\section*{Impurity accumulation over repeated recharges}

A Czochralski crucible starts a run with a melt of mass $M$. The run freezes a fraction $g$ of this melt into a crystal, which is removed. The liquid left behind, of mass $(1-g)M$, is the heel. A recharge of mass $gM$ restores the melt mass to $M$, and the next run begins. This page derives the impurity mass in the heel after $n$ runs,
\begin{equation}
I_n = I_a\,\frac{q\,(1-q^n)}{1-q}, \qquad q=(1-g)^k ,
\label{eq:result}
\end{equation}
where $I_a$ is the impurity mass brought by each charge and $k$ is the segregation coefficient. It also derives how many runs the heel can go on retaining nearly all of the added impurity.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The frozen fraction $g$ is a mass fraction of the melt present at the start of the run. It has the same value in every run, with $0<g<1$.
\item The melt is fully mixed at every moment. A recharge is completely melted and mixed in before the next crystal starts.
\item The solid forming at the interface has an impurity mass fraction equal to $k$ times that of the melt, with constant $k>0$. Solid that has formed exchanges no impurity with the melt.
\item The impurity is dilute, so its own mass is left out of the melt mass.
\item Impurity enters with the charges and leaves with the crystals. Evaporation and dissolution of the crucible are set to zero.
\item Every charge, including the first, brings the same impurity mass $I_a$. The crucible is empty before the first charge, so $I_0=0$.
\end{enumerate}

The index $n$ counts completed runs. The quantity $I_n$ is taken after crystal $n$ has been removed and before the next recharge.

\subsection*{Step 1: one run multiplies the dissolved impurity by $q$}

Let $m$ be the liquid mass during a run and $I(m)$ the impurity mass dissolved in it. The impurity mass fraction of the liquid is $I/m$, so by premise 3 the solid now forming has the mass fraction $kI/m$. When the liquid mass changes by $\mathrm{d}m<0$, solid of mass $-\mathrm{d}m$ forms and takes up the impurity mass $(kI/m)(-\mathrm{d}m)$. By premise 5 the liquid loses exactly this amount:
\begin{equation}
\mathrm{d}I = k\,\frac{I}{m}\,\mathrm{d}m .
\label{eq:balance}
\end{equation}
Let $S$ be the impurity mass in the melt at the start of the run, when $m=M$. Separating the variables and integrating from this state gives
\begin{equation}
\int_{S}^{I(m)}\frac{\mathrm{d}I'}{I'} = k\int_{M}^{m}\frac{\mathrm{d}m'}{m'}
\quad\Longrightarrow\quad
I(m)=S\left(\frac{m}{M}\right)^{k}.
\label{eq:scheil}
\end{equation}
At the end of the run $m=(1-g)M$, and the heel therefore holds
\begin{equation}
I_{\mathrm{heel}} = (1-g)^k S = qS .
\label{eq:onerun}
\end{equation}
Since $0<1-g<1$ and $k>0$, the factor satisfies $0<q<1$. It depends on neither $M$ nor $S$, so the same factor applies to every run.

The composition along the crystal follows from the same solution. When a fraction $f$ of the melt has frozen, $m=(1-f)M$, and the solid then forming has the impurity mass fraction
\begin{equation}
w(f)=k\,\frac{I(m)}{m}=\frac{kS}{M}\,(1-f)^{k-1}, \qquad 0\le f\le g .
\label{eq:profile}
\end{equation}
Integrating this profile over the crystal gives the impurity mass that the crystal contains,
\begin{equation}
\int_0^g w(f)\,M\,\mathrm{d}f = S\left[1-(1-g)^k\right]=(1-q)S ,
\label{eq:crystal}
\end{equation}
which together with the heel content $qS$ accounts for all of $S$.

\subsection*{Step 2: from one run to the next}

Run $n$ starts with the heel of run $n-1$ plus a new charge. Its melt contains
\begin{equation}
S_n = I_{n-1}+I_a .
\label{eq:start}
\end{equation}
Applying \eqref{eq:onerun} to this melt gives the recursion
\begin{equation}
I_n = q\,(I_{n-1}+I_a), \qquad I_0=0 .
\label{eq:recursion}
\end{equation}
The recharge is added before the crystal grows, so the newest charge also passes through one freezing run before the heel is counted. This is why the factor $q$ multiplies both terms.

\subsection*{Step 3: summing the charges}

The recursion is linear, so the contributions of the charges can be followed separately. Charge $j$ enters before run $j$. By the end of run $n$ it has passed through $n-j+1$ runs, and the part of it still in the heel is $q^{\,n-j+1}I_a$. Summing over $j=1,\dots,n$ and reversing the order of the terms gives
\begin{equation}
I_n = I_a\left(q+q^2+\dots+q^n\right).
\label{eq:sum}
\end{equation}
Call the bracket $\sigma$. Multiplication by $q$ shifts each term by one place, so all terms but two cancel in the difference:
\begin{equation}
\sigma-q\sigma = q-q^{n+1}
\quad\Longrightarrow\quad
\sigma=\frac{q(1-q^n)}{1-q}.
\label{eq:geometric}
\end{equation}
The division is allowed because $q<1$. This proves \eqref{eq:result}.

Substitution into the recursion confirms the result:
\begin{equation}
q\left[\frac{q(1-q^{n-1})}{1-q}+1\right]
= q\,\frac{q-q^n+1-q}{1-q}
= \frac{q(1-q^n)}{1-q}.
\label{eq:check}
\end{equation}

\subsection*{Step 4: what the crystals receive}

From \eqref{eq:recursion}, $S_n=I_n/q$, so the melt at the start of run $n$ contains
\begin{equation}
S_n = I_a\,\frac{1-q^n}{1-q}.
\label{eq:startsum}
\end{equation}
By \eqref{eq:crystal}, crystal $n$ carries away the impurity mass
\begin{equation}
X_n=(1-q)S_n = I_a\,(1-q^n).
\label{eq:output}
\end{equation}
The sum over all crystals is
\begin{equation}
\sum_{j=1}^{n}X_j = nI_a - I_a\sum_{j=1}^{n}q^j = nI_a-I_n ,
\label{eq:total}
\end{equation}
so crystals and heel together contain the total $nI_a$ that was added.

The seed end of crystal $n$ is the solid formed at $f=0$. Its impurity mass fraction is
\begin{equation}
w_n(0)=\frac{kS_n}{M}=\frac{kI_a}{M}\,\frac{1-q^n}{1-q}.
\label{eq:seed}
\end{equation}
It rises from run to run in proportion to $S_n$. The ratio of tail end to seed end is $(1-g)^{k-1}$ by \eqref{eq:profile}, which does not contain $n$. Recharging thus scales the whole axial profile and leaves its shape unchanged.

\subsection*{Step 5: the steady heel}

Successive heels differ by $I_{n+1}-I_n=I_aq^{n+1}>0$, so the heel content grows with every run. Because $q^n\to0$, it approaches the finite limit
\begin{equation}
I_\infty = I_a\,\frac{q}{1-q}.
\label{eq:limit}
\end{equation}
In this limit $X_n\to I_a$: each crystal removes as much impurity as each charge brings.

The relative distance from the limit is
\begin{equation}
1-\frac{I_n}{I_\infty}=q^n .
\label{eq:gap}
\end{equation}
It is at most $\varepsilon$, with $0<\varepsilon<1$, when $n\ln q\le\ln\varepsilon$. Dividing by the negative number $\ln q$ reverses the inequality:
\begin{equation}
n\ \ge\ \frac{\ln\varepsilon}{\ln q}.
\label{eq:runs}
\end{equation}

\subsection*{Step 6: how long a small $k$ retains the impurity}

Define $L=-\ln(1-g)>0$, so that $q=e^{-kL}$. The share of all added impurity that is still in the heel is
\begin{equation}
r_n=\frac{I_n}{nI_a}=\frac1n\sum_{j=1}^{n}e^{-jkL}.
\label{eq:retained}
\end{equation}
For $x>0$ the exponential obeys $1-x<e^{-x}<1$. Setting $x=jkL$, averaging over $j$ and using $\sum_{j=1}^n j=n(n+1)/2$ gives
\begin{equation}
1-\frac{(n+1)\,kL}{2}\;<\;r_n\;<\;1 .
\label{eq:bounds}
\end{equation}
The heel is therefore sure to have lost less than a share $\delta$ of the added impurity as long as
\begin{equation}
n\le\frac{2\delta}{kL}-1 .
\label{eq:many}
\end{equation}
At fixed $g$ and $\delta$ the right-hand side grows without bound as $k\to0$. This is the precise sense in which a heel with small $k$ retains nearly all added impurity for many runs: the condition is $(n+1)kL/2\ll1$, which involves the number of runs as well as $k$.

For any fixed $k>0$ the retention ends eventually. The heel content stays below $I_\infty$ while the added mass $nI_a$ grows without bound, so $r_n\to0$ as $n\to\infty$. For small $k$ the limit itself is large, since
\begin{equation}
\frac{I_\infty}{I_a}=\frac{1}{e^{kL}-1},
\qquad
\lim_{k\to0}\,k\,\frac{I_\infty}{I_a}=\frac1L .
\label{eq:smallk}
\end{equation}

\subsection*{Step 7: a first charge with a different impurity content}

The first charge fills the empty crucible and has mass $M$, whereas each recharge has mass $gM$. Premise 6 assigns them equal impurity masses, hence different mass fractions. If the first charge brings $I_f$ instead of $I_a$, the term $j=1$ of the sum changes from $q^nI_a$ to $q^nI_f$, and the heel becomes
\begin{equation}
I_n' = I_a\,\frac{q(1-q^n)}{1-q}+q^n\,(I_f-I_a).
\label{eq:first}
\end{equation}
Feedstock of one uniform composition has $I_f=I_a/g$. The correction is then $q^nI_a(1-g)/g$. It vanishes as $n$ grows, so the limit \eqref{eq:limit} is the same for both ways of charging.

\subsection*{Numerical illustration: boron in silicon}

A silicon melt of $M=$ 100 kg is frozen to 60 percent in each run. Every charge, including the first, brings 5 mg of boron. The segregation coefficient of boron is an assumed model parameter, $k=$ 0.8, so the results below are those of the model. They follow from
\begin{equation}
q=(1-g)^k=0.480, \qquad kL=0.733.
\label{eq:numbers}
\end{equation}

The last column of the table shows, for the same $g$, the retained share of a model impurity with an assumed small coefficient $k=$ 0.001.

\begin{center}
\begin{tabular}{ccccc}
\hline
runs $n$ & boron in heel (mg) & boron share $r_n$ & seed end $w_n(0)$ (mg/kg) & $r_n$ at small $k$\\
\hline
1 & 2.40 & 0.480 & 0.0400 & 0.9991\\
2 & 3.56 & 0.356 & 0.0592 & 0.9986\\
5 & 4.51 & 0.180 & 0.0750 & 0.9973\\
10 & 4.62 & 0.0924 & 0.0769 & 0.9950\\
\hline
\end{tabular}
\end{center}

The boron content of the heel tends to $I_\infty=$ 4.62 mg, which is less than a single charge brings. By \eqref{eq:runs} it comes within 1 percent of this limit after 7 runs. The seed-end boron fraction tends to 1.92 times its value in the first crystal.

After 10 runs the charges have brought 50 mg of boron in total, of which the crystals have carried away 45.4 mg. The small-$k$ retention does not apply to boron here: the lower bound in \eqref{eq:bounds} is negative at $n=10$ and guarantees nothing. For the model impurity with small $k$, condition \eqref{eq:many} guarantees a loss below 1 percent for up to 20 runs.

The impurity mass in the heel, $I_n$, is compared with the total added, $nI_a$, for four values of $k$ at fixed $g=$ 60 percent; both are in units of $I_a$, and the curves are drawn continuously through the whole-number values of $n$. The smaller $k$ is, the longer the heel content follows the total added and the higher the limit it approaches. For boron it levels off within the first few runs, whereas for $k=$ 0.001 it is still rising at the right edge.

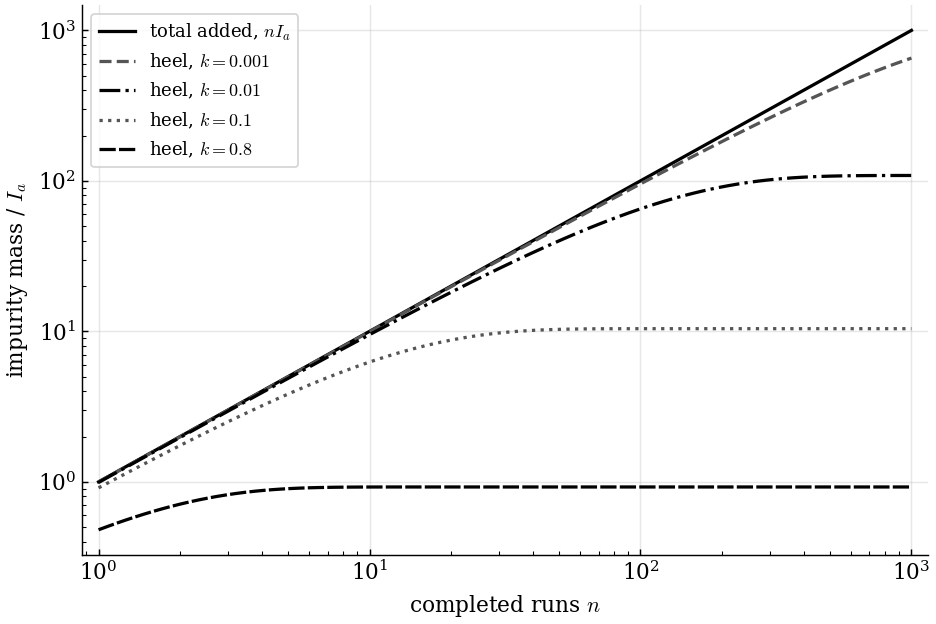

